# Which empty shells create three-electron forces in an f shell

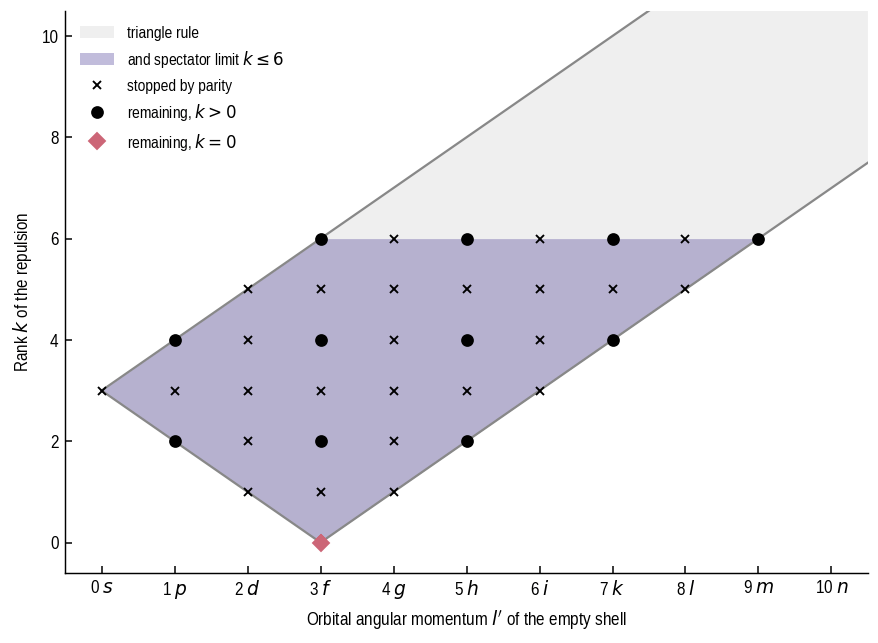

Electrons in an open f shell repel each other in pairs. To second order, one of them can be knocked into an empty shell $l'$ by a second electron and brought back by a third. The result is an effective force among three electrons. Each of the two steps carries a rank $k$, the angular momentum exchanged between the jumping electron and its partner, the spectator.

**Grey lines.** The jumping electron goes from $l=3$ to $l'$, so $k$ must lie between $|l'-3|$ and $l'+3$. This band never ends on the right.

**Violet area.** The spectator stays in the f shell and can absorb at most $k=6$. The band now closes, and its right-hand corner names the last shell that can take part.

**Crosses.** A spectator that stays in f also needs even $k$, and the jump then needs odd $l'$. Whole columns disappear. In the s column the triangle rule had left a single rank, and it is an odd one.

**Diamond.** At $k=0$ the spectator's orbital is left unchanged, so the term reduces to a force between at most two electrons. Only the black dots count.

All points sit on whole numbers, so the dots can be counted exactly. With $n$ dots in a column, the two steps can choose their ranks in $n(n+1)/2$ ways, order ignored. The last column comes from a calculation for three f electrons: it gives the number of independent three-electron operators that shells of each type can produce, if their radial strengths are free and everything expressible as pair forces is removed.

| Empty shell | Black dots $n$ | Rank pairs | Independent operators |
|---|---|---|---|
| p | 2 | 3 | 3 |
| f | 3 | 6 | 4 |
| h | 3 | 6 | 6 |
| k | 2 | 3 | 3 |
| m | 1 | 1 | 1 |

## What the table adds

Compare the f and h columns in the figure: their black dots stand at the same heights. The selection rules treat the two shells alike, yet f yields two operators fewer. An empty f shell has the same seven angular orbitals as the open one, and this extra symmetry turns two of the six combinations into pair forces.

The p and k rows agree in every number, but their dots share only one height. Equal counts here don't mean equal operators.

The last column adds up to 17, while all shells together give only 6 independent operators. The columns therefore overlap heavily, and h shells alone already cover the full set. However many empty shells an ion has, six parameters hold all their second-order three-electron effects, provided that spin-orbit coupling is left out and each excited configuration is given a single energy.